Worked problem: threshold reduction by a thin tubular channel

Problem

A cell of a vertical memory string has a fine-grained polysilicon channel in the form of a tube of outer radius R = 25 nm and wall thickness t = 5 nm, filled with an uncharged dielectric core. The grain-boundary traps are represented by a uniform volume density N_t = 10¹⁸ cm⁻³. Each trap is neutral when empty and carries the charge −q when filled, with q = 1.602 × 10⁻¹⁹ C.

Going outward, the channel is surrounded by a tunnel oxide of thickness 5 nm, a storage nitride of 6 nm, a blocking oxide of 7 nm and the gate. The relative permittivities are assumed model values: κ₁ = κ₃ = 4 for the oxides, κ₂ = 7 for the nitride and κ_s = 12 for the channel. The vacuum permittivity is ε₀ = 8.854 × 10⁻¹² F/m.

Treat the structure as a long cylinder with a radial field. Take the filled traps as the entire space charge, leaving out dopants, free carriers and charge in the stack or at its interfaces. Define threshold as the gate voltage at which the potential of the outer channel surface reaches a fixed value ψ_s, the same for every t.

(a) Derive the trap contribution ΔV to the threshold voltage if all traps must be filled.

(b) Evaluate it for the tube and for a solid pillar of the same radius and gate stack.

(c) Find the largest wall thickness for which ΔV does not exceed V* = 0.3 V.

(d) Check the premise of full filling at T = 300 K. Assume a single trap level, with degeneracy factor 1, that lies E₀ = 0.4 eV below the Fermi level at the outer surface at threshold, and a Fermi level that is constant across the channel.

Solution

(a) Let r be the distance from the axis and a = R − t the inner radius. With all traps filled, the channel holds a charge −λ per unit length, where

λ = qN_t π(R² − a²) = qN_t πt(2R − t).

Dividing by the circumference 2πR gives the magnitude of the charge per area of the outer surface:

Q = qN_t t[1 − t/(2R)].

The last factor is the mean radius of the wall divided by its outer radius.

Let layer i of the stack extend from r_(i−1) to r_i, with r₀ = R. By Gauss's law the potential ψ in that layer rises outward with the slope

dψ/dr = λ/(2πε₀κ_i r).

Integration through the three layers gives the voltage across the stack:

ΔV = λS/(2πε₀), with S = Σ_i (1/κ_i) ln(r_i/r_(i−1)).

The stack capacitance per area of the outer channel surface is therefore

C_ox = Q/ΔV = ε₀/(RS).

The gate voltage is the sum of a constant work-function offset V_FB, the surface potential and the voltage across the stack. At threshold V_T = V_FB + ψ_s + ΔV, with

ΔV_tube = qN_t t[1 − t/(2R)]/C_ox.  (1)

Setting t = R closes the core and gives the solid pillar:

ΔV_pillar = qN_t R/(2C_ox).  (2)

Since C_ox does not depend on t,

ΔV_tube/ΔV_pillar = (t/R)(2 − t/R) = 1 − (a/R)²,  (3)

which is the ratio of the two polysilicon cross sections.

(b) The layer boundaries lie at r₁ = 30 nm, r₂ = 36 nm and r₃ = 43 nm. Thus

S = 0.0456 + 0.0260 + 0.0444 = 0.116,

C_ox = (8.854 × 10⁻¹² F/m)/(2.5 × 10⁻⁸ m × 0.116) = 0.00305 F/m².

The filled traps have a charge density of magnitude qN_t = 1.60 × 10⁵ C/m³. For the tube,

Q = 1.60 × 10⁵ C/m³ × 5.0 × 10⁻⁹ m × 0.900 = 7.21 × 10⁻⁴ C/m²,

ΔV_tube = (7.21 × 10⁻⁴ C/m²)/(0.00305 F/m²) = 0.236 V.

For the pillar, Q = qN_t R/2 = 0.00200 C/m², so ΔV_pillar = 0.656 V. The ratio is 0.36, as Eq. (3) requires. Because V_FB + ψ_s is common to both cells, the tube lowers the threshold of this model by 0.420 V.

(c) By Eq. (3), ΔV increases with t for 0 < t < R. Setting ΔV_tube = V* gives (1 − t/R)² = 1 − V*/ΔV_pillar, and the root with t < R is

t_max = R[1 − √(1 − V*/ΔV_pillar)] = 6.58 nm.

The condition ΔV_tube = V* is solved graphically in the figure, which shows Eq. (1) against the wall thickness for R = 25 nm, N_t = 10¹⁸ cm⁻³ and the given gate stack. The curve rises almost linearly for thin walls and crosses V* = 0.3 V at t_max. It then flattens toward the pillar value of 0.656 V at t = R, because material added near the axis contributes little to the cross section.

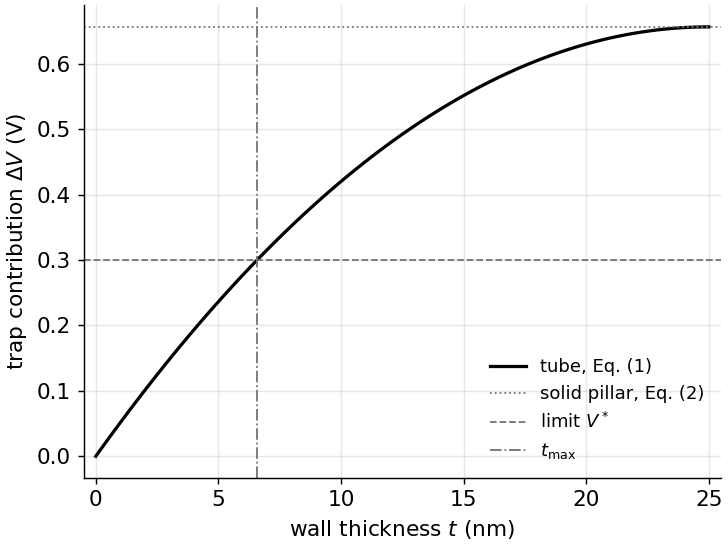

(d) The core encloses no charge, so the field vanishes at r = a. Within the wall, Gauss's law for full filling gives

dψ/dr = qN_t(r² − a²)/(2κ_s ε₀ r).

Integrating from a to R, the inner surface lies below the outer one in potential by

Δψ = [qN_t/(4κ_s ε₀)] [R² − a² − 2a² ln(R/a)].  (4)

For the tube Δψ = 17.5 mV. For the pillar, a → 0 gives Δψ = qN_t R²/(4κ_s ε₀) = 236 mV. This drop does not add to V_T, since threshold fixes the potential at the outer surface. It does raise the trap level at the innermost point by qΔψ, and the Fermi–Dirac probability that a trap there is empty is

p = 1/(1 + exp[(E₀ − qΔψ)/(k_B T)]).

With k_B T = 25.9 meV, this gives p = 3.8 × 10⁻⁷ for the tube and p = 0.0017 for the pillar.

Incomplete filling would leave less charge inside each radius and so reduce the drop. Hence p is an upper bound on the empty fraction everywhere in the channel, and the self-consistent trap contribution lies between (1 − p)ΔV and ΔV. The second bracket in Eq. (4) has the derivative −4a ln(R/a) with respect to a, which is negative, so the pillar has the largest drop and bounds every tube, including that of part (c). Within the stated model, Eqs. (1) and (2) therefore hold to better than 1 percent at every wall thickness.